\section*{Intrinsic coercive field and spinodal of the 2--4 potential}

\subsection*{1. Premises and conventions}

The system has one real order parameter $\eta$ with conjugate field $h$. The sign of $h$ is fixed by taking $h\,d\eta$ as the work done on the system per unit volume. Four premises define the model.

\textbf{P1 (uniformity).} $\eta$ has the same value throughout the sample. There is no gradient energy and no domain wall.

\textbf{P2 (potential).} At temperature $T$ and field $h$ the free energy per unit volume is
\begin{equation}\label{eq:g}
g(\eta) = \frac{A}{2}\eta^2 + \frac{b}{4}\eta^4 - h\eta , \qquad b > 0 .
\end{equation}
This polynomial is taken to hold for all real $\eta$. It is bounded below because $b > 0$, and it is invariant under $(\eta,h) \to (-\eta,-h)$.

\textbf{P3 (temperature).} $A = a(T - T_c)$ with $a > 0$. The quantities $a$, $b$ and $T_c$ are constants.

\textbf{P4 (dynamics).} The order parameter relaxes isothermally and without noise,
\begin{equation}\label{eq:relax}
\Gamma \frac{d\eta}{d\tau} = -g'(\eta) , \qquad \Gamma > 0 ,
\end{equation}
where $\tau$ is time and a prime is a derivative with respect to $\eta$ at fixed $A$ and $h$. The field is swept quasi-statically: relaxation is complete after each small change of $h$.

At fixed $h$, \eqref{eq:relax} gives $dg/d\tau = -g'^2/\Gamma \le 0$. So $\eta$ moves downhill and cannot cross a maximum of $g$. A state in a local minimum follows that minimum as long as it exists, even when a lower one is available.

A global minimum of $g$ is called \emph{stable}, a higher local minimum \emph{metastable}, a local maximum \emph{unstable}. The \emph{spinodal} is the set of states at which a local minimum ceases to exist. The \emph{intrinsic coercive field} is the magnitude of the opposing field at which $\eta$ changes sign under P1--P4.

\subsection*{2. Equation of state and local stability}

Stationary states obey $g' = 0$, which is the equation of state
\begin{equation}\label{eq:eos}
h = H(\eta) \equiv A\eta + b\eta^3 .
\end{equation}
The curvature of the potential equals the slope of this curve:
\begin{equation}\label{eq:k}
k(\eta) \equiv g''(\eta) = H'(\eta) = A + 3b\eta^2 .
\end{equation}
A stationary state is a minimum for $k > 0$ and a maximum for $k < 0$. Where $k \neq 0$, the implicit function theorem continues it to a smooth branch $\eta(h)$. Differentiating \eqref{eq:eos} along the branch gives the differential susceptibility
\begin{equation}\label{eq:chid}
\chi_{\mathrm{d}} \equiv \frac{d\eta}{dh} = \frac{1}{k} .
\end{equation}
Hence a branch cannot end at a point with $k \neq 0$, and the spinodal must satisfy $g' = g'' = 0$.

For $A \ge 0$ the function $H$ increases strictly from $-\infty$ to $+\infty$. Each field then has one stationary state, the global minimum, and there is no hysteresis. From here on $A = -|A| < 0$, that is $T < T_c$.

\subsection*{3. Zero field}

At $h = 0$, \eqref{eq:eos} reads $\eta\,(b\eta^2 - |A|) = 0$. The root $\eta = 0$ has $k = -|A|$ and is a maximum. The other two roots are $\pm\eta_s$, with the spontaneous value
\begin{equation}\label{eq:etas}
\eta_s = \sqrt{\frac{|A|}{b}} .
\end{equation}
There $k = -|A| + 3|A| = 2|A|$, so both are minima. By \eqref{eq:chid} the zero-field susceptibility of either ordered state is
\begin{equation}\label{eq:chi}
\chi = \frac{1}{2|A|} .
\end{equation}
Their free energy is $-A^2/(2b) + A^2/(4b) = -A^2/(4b)$, while $g(0) = 0$. The barrier between them, per unit volume, is
\begin{equation}\label{eq:D0}
\Delta_0 = \frac{A^2}{4b} .
\end{equation}

\subsection*{4. End of the metastable branch}

\textbf{Step 1: turning points.} Write \eqref{eq:k} as $k = 3b(\eta^2 - \eta_*^2)$. The curvature vanishes at $\eta = \pm\eta_*$, where
\begin{equation}\label{eq:etastar}
\eta_* = \sqrt{\frac{|A|}{3b}} = \frac{\eta_s}{\sqrt3} .
\end{equation}
It is negative for $|\eta| < \eta_*$ and positive for $|\eta| > \eta_*$.

\textbf{Step 2: field at the turning points.} Insert $\eta = -\eta_*$ in \eqref{eq:eos} and use $b\eta_*^2 = |A|/3$:
\begin{equation}\label{eq:turn}
H(-\eta_*) = |A|\eta_* - \frac{|A|}{3}\eta_* = \frac23 |A|\eta_* \equiv h_c .
\end{equation}
Since $H$ is odd, $H(+\eta_*) = -h_c$. At each turning point the field is opposite in sign to the order parameter.

\textbf{Step 3: branches.} The turning points cut $H$ into three monotonic pieces, each of which can be inverted.
\begin{itemize}
\item For $\eta < -\eta_*$, $H$ rises from $-\infty$ to $h_c$. This gives a branch of minima $\eta_-(h)$ for $h < h_c$.
\item For $|\eta| < \eta_*$, $H$ falls from $h_c$ to $-h_c$. This gives a branch of maxima $\eta_0(h)$ for $|h| < h_c$.
\item For $\eta > \eta_*$, $H$ rises from $-h_c$ to $+\infty$. This gives a branch of minima $\eta_+(h)$ for $h > -h_c$.
\end{itemize}
So $g$ has two minima and one maximum for $|h| < h_c$, and a single minimum for $|h| > h_c$.

\textbf{Step 4: which minimum is metastable.} Let $g_\pm(h)$ be the value of $g$ on $\eta_\pm$. Because $g' = 0$ on a branch, the total derivative reduces to the explicit one, $dg_\pm/dh = -\eta_\pm$. Therefore
\begin{equation}\label{eq:dg}
\frac{d}{dh}\,(g_- - g_+) = \eta_+ - \eta_- > 0 .
\end{equation}
By symmetry $g_- = g_+$ at $h = 0$. Thus $\eta_-$ is metastable for $0 < h < h_c$, and $\eta_+$ is metastable for $-h_c < h < 0$. The global minimum changes sides at $h = 0$, but by P4 the state does not follow it there.

\textbf{Step 5: loss of the minimum.} Start at $-\eta_s$ and raise $h$ from zero. The state follows $\eta_-$ and stays negative. As $h \to h_c$, the minimum $\eta_-$ and the maximum $\eta_0$ both tend to $-\eta_*$. At that point $g' = g'' = 0$ and $g''' = -6b\eta_* \neq 0$, so it is a horizontal inflection and no longer a minimum. For $h > h_c$ the one remaining stationary state is $\eta_+ > 0$, and \eqref{eq:relax} carries the system to it. Hence the sign of $\eta$ changes at $h_c$, which is the intrinsic coercive field.

\textbf{Result.} Under P1--P4 and for $A < 0$, the metastable branch ends at $|\eta| = \eta_s/\sqrt3$. Combining \eqref{eq:etastar} and \eqref{eq:turn},
\begin{equation}\label{eq:hc}
\boxed{\; h_c = \frac{2}{3\sqrt3}\,|A|\,\eta_s = \frac{2}{3\sqrt3}\,\frac{|A|^{3/2}}{b^{1/2}} \;}
\end{equation}

\textbf{Spinodal in the $(A,h)$ plane.} The condition $g'' = 0$ gives $A = -3b\eta^2$. Inserting this in \eqref{eq:eos} gives $h = -2b\eta^3$. Then $27bh^2 = 108\,b^3\eta^6$ and $4|A|^3 = 108\,b^3\eta^6$, so that
\begin{equation}\label{eq:spin}
\boxed{\; 27\,b\,h^2 = 4|A|^3 , \qquad A < 0 \;}
\end{equation}
This is the pair of curves $h = \pm h_c(A)$. They meet at $A = h = 0$ with the common tangent $h = 0$, forming a cusp. Two minima coexist inside the cusp, where $27bh^2 < 4|A|^3$.

\subsection*{5. Temperature dependence and susceptibility form}

By P3, $|A| = a(T_c - T)$, and \eqref{eq:hc} becomes
\begin{equation}\label{eq:hcT}
h_c(T) = \frac{2}{3\sqrt3}\,\frac{a^{3/2}}{b^{1/2}}\,(T_c - T)^{3/2} .
\end{equation}
Solving \eqref{eq:spin} for the temperature instead gives the point at which a metastable state is lost on heating in a fixed opposing field:
\begin{equation}
T_{\mathrm{sp}}(h) = T_c - \frac{3}{a}\left(\frac{b h^2}{4}\right)^{1/3} .
\end{equation}

Next eliminate $|A|$ from the first form of \eqref{eq:hc} with $|A| = 1/(2\chi)$:
\begin{equation}\label{eq:hcchi}
\boxed{\; h_c = \frac{\eta_s}{3\sqrt3\,\chi} \;}
\end{equation}
Here $\chi$ is the zero-field value \eqref{eq:chi}. The ratio $h_c\chi/\eta_s$ is thus independent of $a$, $b$ and $T$. The tangent to the lower branch at zero field, $\eta = -\eta_s + \chi h$, reaches zero at $h = \eta_s/\chi$; the branch itself ends at a field smaller by the factor $3\sqrt3$. The same two zero-field quantities fix both coefficients:
\begin{equation}\label{eq:coef}
A = -\frac{1}{2\chi} , \qquad b = \frac{1}{2\chi\eta_s^2} .
\end{equation}

The exponent $3/2$ also follows from homogeneity. For any $\ell > 0$, each term of \eqref{eq:g} scales alike:
\begin{equation}
g(\ell^{1/2}\eta;\ \ell A,\ \ell^{3/2}h) = \ell^2\, g(\eta;\ A,\ h) .
\end{equation}
This map sends points with $g' = g'' = 0$ into points of the same kind, so $h_c(\ell A) = \ell^{3/2} h_c(A)$. Define exponents by $\eta_s \propto (T_c - T)^\beta$, $\chi \propto (T_c - T)^{-\gamma}$ and, at $T_c$, $|h| \propto |\eta|^\delta$. Equations \eqref{eq:etas}, \eqref{eq:chi} and \eqref{eq:eos} give $\beta = 1/2$, $\gamma = 1$ and $\delta = 3$. The exponent of $h_c$ is then $\beta + \gamma = \beta\delta = 3/2$, in agreement with \eqref{eq:hcchi}.

\subsection*{6. The three branches in closed form}

Measure the order parameter and the field in their spinodal values, $u = \eta/\eta_*$ and $s = h/h_c$. With $|A|\eta_*^2 = A^2/(3b)$, \eqref{eq:g} becomes
\begin{equation}\label{eq:w}
g = \frac{\Delta_0}{9}\,w(u) , \qquad w(u) = u^4 - 6u^2 - 8su .
\end{equation}
The equation of state and the curvature are
\begin{equation}\label{eq:red}
u^3 - 3u = 2s , \qquad k = |A|\,(u^2 - 1) .
\end{equation}
The reduced equation of state contains no parameter, so all isotherms below $T_c$ fall on one curve.

For $|s| \le 1$ put $s = \cos 3\varphi$ with $0 \le \varphi \le \pi/3$. The substitution $u = 2\cos\theta$ and the identity $4\cos^3\theta - 3\cos\theta = \cos 3\theta$ turn the cubic into $\cos 3\theta = \cos 3\varphi$. Its solutions $\theta = \varphi$, $\varphi - 2\pi/3$ and $\varphi + 2\pi/3$ give
\begin{equation}\label{eq:roots}
\begin{aligned}
u_+ &= 2\cos\varphi , \\
u_0 &= -\cos\varphi + \sqrt3\,\sin\varphi , \\
u_- &= -\cos\varphi - \sqrt3\,\sin\varphi .
\end{aligned}
\end{equation}
Zero field is $\varphi = \pi/6$, where the roots are $\sqrt3$, $0$ and $-\sqrt3$, that is $\eta = \eta_s$, $0$ and $-\eta_s$. The coercive field $s = 1$ is $\varphi = 0$, where the cubic factorises:
\begin{equation}\label{eq:jump}
u^3 - 3u - 2 = (u + 1)^2 (u - 2) .
\end{equation}
The double root is the merged minimum and maximum. The simple root is the state reached after switching. So $\eta$ jumps from $-\eta_s/\sqrt3$ to $+2\eta_s/\sqrt3$, a step of $\sqrt3\,\eta_s$.

\subsection*{7. Approach to the spinodal}

\textbf{Barrier.} The barrier that confines the lower branch is $\Delta = g(\eta_0) - g(\eta_-)$. In terms of the roots, $dw/du = 4(u - u_-)(u - u_0)(u - u_+)$. Shift the variable to $v = u + \cos\varphi$ and write $p = \sqrt3\,\sin\varphi$. Then $u_-$ and $u_0$ lie at $v = -p$ and $v = p$, and
\begin{equation}
w(u_0) - w(u_-) = 4\int_{-p}^{p} (v^2 - p^2)(v - 3\cos\varphi)\,dv = 16\,p^3\cos\varphi .
\end{equation}
The odd part of the integrand drops out, and the even part uses $\int_{-p}^{p}(v^2 - p^2)\,dv = -4p^3/3$. With \eqref{eq:w},
\begin{equation}\label{eq:barrier}
\Delta = \frac{16}{\sqrt3}\,\Delta_0 \sin^3\varphi\,\cos\varphi .
\end{equation}
This equals $\Delta_0$ at $\varphi = \pi/6$ and vanishes at $\varphi = 0$.

\textbf{Limiting laws.} Let $s \to 1$ from below, and let $\simeq$ mean that the ratio of the two sides tends to 1. From $1 - s = 1 - \cos 3\varphi \simeq 9\varphi^2/2$ follows $\varphi \simeq \sqrt{2(1 - s)}/3$. Equation \eqref{eq:roots} then gives
\begin{equation}
u_- + 1 \simeq -\sqrt3\,\varphi \simeq -\sqrt{\frac{2(1 - s)}{3}} .
\end{equation}
By \eqref{eq:red} the curvature on this branch is $k \simeq 2|A|\,|u_- + 1|$. Inserting this in \eqref{eq:chid}, and the small angle in \eqref{eq:barrier},
\begin{equation}\label{eq:limits}
\chi_{\mathrm{d}} \simeq \chi\,\sqrt{\frac{3}{2(1 - s)}} , \qquad
\Delta \simeq \frac{32}{27}\sqrt{\frac23}\;\Delta_0\,(1 - s)^{3/2} .
\end{equation}
The branch ends with a vertical tangent in the $(h,\eta)$ plane, and the barrier closes with the power $3/2$ of the distance from $h_c$.

\subsection*{8. Hysteresis loop}

Cycle the field with an amplitude above $h_c$. In the interval $|h| < h_c$ the state lies on $\eta_-$ while the field rises and on $\eta_+$ while it falls. Outside this interval the two sweeps coincide. Integration by parts gives the work per cycle and unit volume:
\begin{equation}
W = \oint h\,d\eta = -\oint \eta\,dh = \int_{-h_c}^{h_c} (\eta_+ - \eta_-)\,dh .
\end{equation}
By \eqref{eq:dg} the last integral is the change of $g_- - g_+$ between $-h_c$ and $h_c$. By symmetry this is twice the value of $g_- - g_+$ at $h_c$. At $s = 1$, \eqref{eq:w} gives $w(-1) = 3$ and $w(2) = -24$, so each jump lowers $g$ by $27\Delta_0/9 = 3\Delta_0$. Hence
\begin{equation}\label{eq:W}
W = 6\Delta_0 = \frac{3A^2}{2b} = \frac{9\sqrt3}{4}\,\eta_s h_c .
\end{equation}
The system returns to its initial state at constant temperature, so this work leaves it as heat.

\subsection*{9. Ferroelectric capacitor and negative capacitance}

Three further premises apply the model to a capacitor. Units are SI; charges and capacitances are per unit area.

\textbf{C1 (geometry).} A film of thickness $t_F$ lies between plane, perfectly conducting electrodes. Fields are uniform and normal to the film, and count as positive from the top electrode to the bottom one. There is no leakage, no free charge in the film and no built-in voltage.

\textbf{C2 (polarisation).} The order parameter is the switchable polarisation $P$. The displacement is $D = \varepsilon_b E + P$, where $E$ is the field in the film and $\varepsilon_b > 0$ is a constant background permittivity that includes the vacuum part $\varepsilon_0$.

\textbf{C3 (background).} $\varepsilon_b |A| < 1$.

The electrical work per unit volume is $E\,dD = d(\varepsilon_b E^2/2) + E\,dP$. The first term belongs to the background, and the second identifies $h = E$. Write $P_s$, $P_*$ and $E_c$ for $\eta_s$, $\eta_*$ and $h_c$. The voltage across the film is $V_F = E t_F$, and by Gauss's law the charge on the top electrode is $Q = D$. Along the equation of state, with $P$ as parameter,
\begin{equation}\label{eq:VQ}
V_F = t_F\,(AP + bP^3) , \qquad Q = P + \varepsilon_b\,(AP + bP^3) .
\end{equation}
Under voltage control the film switches at $V_F = \pm V_c$, with $V_c = E_c t_F$.

Differentiate \eqref{eq:VQ}: $dV_F/dP = t_F k$ and $dQ/dP = 1 + \varepsilon_b k$. The differential capacitance is their ratio,
\begin{equation}\label{eq:CF}
C_F = \frac{dQ}{dV_F} = \frac{1 + \varepsilon_b k}{t_F\,k} , \qquad k = A + 3bP^2 .
\end{equation}
Since $k \ge -|A|$, C3 makes the numerator positive for every $P$. So $Q$ increases with $P$, and $C_F$ has the sign of $k$. The negative-capacitance range is therefore the middle branch, bounded by the two spinodal points:
\begin{equation}\label{eq:range}
|P| < P_* = \frac{P_s}{\sqrt3} , \qquad |Q| < Q_* = P_* - \varepsilon_b E_c .
\end{equation}
The minus sign in $Q_*$ arises because $E = -E_c$ at $P = +P_*$. As $Q$ rises from $-Q_*$ to $Q_*$, the film voltage falls from $V_c$ to $-V_c$.

Inside the range $|C_F| = (1/|k| - \varepsilon_b)/t_F$. It diverges at both ends and is smallest at $P = 0$, where $C_F = -C_0$ with
\begin{equation}\label{eq:C0}
C_0 = \frac{1 - \varepsilon_b|A|}{t_F\,|A|} = \frac{2\chi - \varepsilon_b}{t_F} .
\end{equation}
At fixed $V_F$ all these states are maxima of $g$. A voltage sweep on the bare capacitor jumps across them, as in \eqref{eq:jump}.

\subsection*{10. Stabilisation by a series dielectric}

Insert a linear dielectric of permittivity $\varepsilon_d$ and thickness $t_d$ between the film and one electrode. Assume no leakage through it and no free charge at the interface. Then $D$ is continuous, and the dielectric carries the voltage $V_d = Q/C_d$ with $C_d = \varepsilon_d/t_d$. The applied voltage is
\begin{equation}\label{eq:V}
V = E t_F + \frac{\varepsilon_b E + P}{C_d} .
\end{equation}
Solve for the field in the film:
\begin{equation}\label{eq:lam}
E = \lambda\,(C_d V - P) , \qquad \lambda = \frac{1}{\varepsilon_b + C_d t_F} .
\end{equation}
The term $-\lambda P$ is the depolarising field. Insert this $E$ for $h$ in \eqref{eq:relax}:
\begin{equation}\label{eq:stack}
\Gamma \frac{dP}{d\tau} = \lambda C_d V - (A + \lambda)P - bP^3 .
\end{equation}
At fixed $V$ the stack is again a 2--4 system, with $A_{\mathrm{eff}} = A + \lambda$, $h_{\mathrm{eff}} = \lambda C_d V$ and the same $b$. The results of Sections 2--4 carry over. The inequality $\lambda > |A|$ means $\varepsilon_b + C_d t_F < 1/|A|$, so by \eqref{eq:C0}
\begin{equation}\label{eq:match}
A_{\mathrm{eff}} > 0 \iff C_d < C_0 \iff t_d > t_0 \equiv \frac{\varepsilon_d}{C_0} .
\end{equation}

\textbf{Case $t_d > t_0$.} Each $V$ has one stationary state, and it is stable. $P$ rises continuously with $V$ and passes through the whole range \eqref{eq:range}. At $P = P_*$ the dielectric carries $Q_*/C_d$ and the film $-V_c$. The film therefore has negative capacitance for
\begin{equation}\label{eq:Vstar}
|V| < V_* = \frac{Q_*}{C_d} - V_c .
\end{equation}
From $dV = dQ/C_F + dQ/C_d$, the differential voltage gain on the dielectric in this window is
\begin{equation}\label{eq:gain}
G = \frac{dV_d}{dV} = \frac{1}{1 - C_d/|C_F|} .
\end{equation}
Because $|C_F| \ge C_0 > C_d$, $G$ is finite and exceeds 1. It is largest at $V = 0$, where $G_0 = C_0/(C_0 - C_d)$, and it tends to 1 at the spinodal points of the film. The capacitance of the stack, $dQ/dV = G\,C_d$, is positive and larger than $C_d$.

\textbf{Case $t_d < t_0$.} Now $A_{\mathrm{eff}} < 0$ and the stack is hysteretic. Apply \eqref{eq:hc} to $h_{\mathrm{eff}}$ with $|A_{\mathrm{eff}}| = |A| - \lambda$, and use $\lambda C_d t_F = 1 - \lambda\varepsilon_b$. The switching voltage is
\begin{equation}\label{eq:Vsw}
V_{\mathrm{sw}} = \frac{2}{3\sqrt3}\,\frac{(|A| - \lambda)^{3/2}}{\lambda C_d\,b^{1/2}} = V_c\,\frac{(1 - \lambda/|A|)^{3/2}}{1 - \lambda\varepsilon_b} .
\end{equation}
By C3, $1 - \lambda\varepsilon_b > 1 - \lambda/|A|$, so $V_{\mathrm{sw}} < V_c$. The loop closes as $t_d \to t_0$.

\subsection*{11. Numerical illustration: a model Hf$_{0.5}$Zr$_{0.5}$O$_2$ capacitor}

Represent the Hf$_{0.5}$Zr$_{0.5}$O$_2$ layer by a model film that obeys P1--P4 and C1--C3, with $t_F = 10\ \mathrm{nm}$ at $T = 300\ \mathrm{K}$. Its parameters are assumed round values: $P_s = 0.2\ \mathrm{C/m^2}$ and $\chi = 30\,\varepsilon_0$ at this temperature, $\varepsilon_b = 10\,\varepsilon_0$ and $T_c = 700\ \mathrm{K}$. All results below belong to this model and are not properties of the material.

\textbf{Coefficients.} Equation \eqref{eq:coef} gives
\begin{equation}
A = -1.88\ \mathrm{m/nF} , \qquad b = 47.1\ \mathrm{m^5/(nF\,C^2)} .
\end{equation}
Then $\varepsilon_b|A| = 0.167$, which satisfies C3. The zero-field barrier \eqref{eq:D0} is $\Delta_0 = 117\ \mathrm{meV/nm^3}$.

\textbf{Switching.} From \eqref{eq:hcchi},
\begin{equation}
E_c = 0.145\ \mathrm{V/nm} , \qquad V_c = 1.45\ \mathrm{V} .
\end{equation}
At $E = 0.9\,E_c$ the barrier \eqref{eq:barrier} has fallen to $0.0307\,\Delta_0$. At $E_c$ the polarisation jumps from $-0.115\ \mathrm{C/m^2}$ to $+0.231\ \mathrm{C/m^2}$. By \eqref{eq:W} a full cycle dissipates $W t_F = 1.13\ \mathrm{J/m^2}$. Heating to $400\ \mathrm{K}$ multiplies the coercive field by $0.650$ according to \eqref{eq:hcT}, and the coercive voltage becomes $0.941\ \mathrm{V}$.

The plot below shows the equation of state $E = AP + bP^3$ of the model film at $300\ \mathrm{K}$ and $400\ \mathrm{K}$, with $a$, $b$ and $T_c$ held fixed; the turning points of each curve are its spinodal points, and the falling part between them is unstable at fixed field. The horizontal line $E = E_c$ touches the $300\ \mathrm{K}$ curve at $P = -P_*$, where the metastable branch ends, and crosses it at $P = 2P_*$, the state reached after switching. At $400\ \mathrm{K}$ the turning points lie closer to the origin, and the coercive field has fallen from $0.145\ \mathrm{V/nm}$ to $0.0941\ \mathrm{V/nm}$.

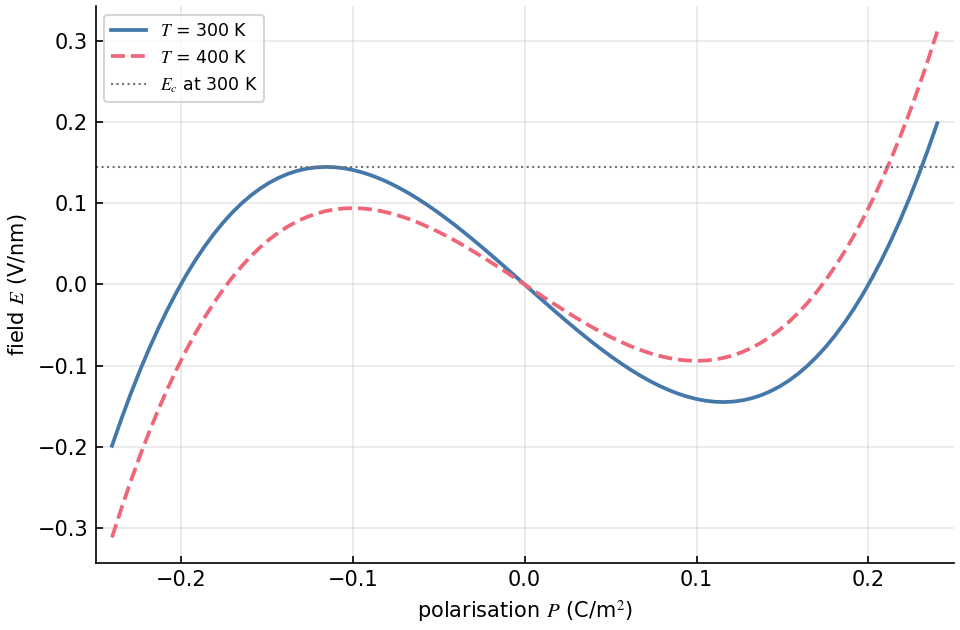

\textbf{Negative-capacitance range.} At $300\ \mathrm{K}$, \eqref{eq:range} and \eqref{eq:C0} give
\begin{equation}
P_* = 0.115\ \mathrm{C/m^2} , \qquad Q_* = 0.103\ \mathrm{C/m^2} , \qquad C_0 = 0.0443\ \mathrm{F/m^2} .
\end{equation}
For $|Q| < Q_*$ the film has $C_F \le -C_0$, and its voltage falls by $2V_c = 2.90\ \mathrm{V}$ across the range.

\textbf{Series dielectric.} Assume $\varepsilon_d = 20\,\varepsilon_0$. The threshold \eqref{eq:match} is $t_0 = 4\ \mathrm{nm}$. A layer with $t_d = 2\ \mathrm{nm}$ lies below it, and by \eqref{eq:Vsw} the stack switches at $V_{\mathrm{sw}} = 0.488\ \mathrm{V}$. A layer with $t_d = 6\ \mathrm{nm}$ lies above it, has $C_d = 0.0295\ \mathrm{F/m^2}$ and removes the hysteresis. By \eqref{eq:Vstar} and \eqref{eq:gain} the film then sits stably on its negative-capacitance branch for applied voltages $|V| < 2.03\ \mathrm{V}$, with a gain $G_0 = 3$ at zero bias.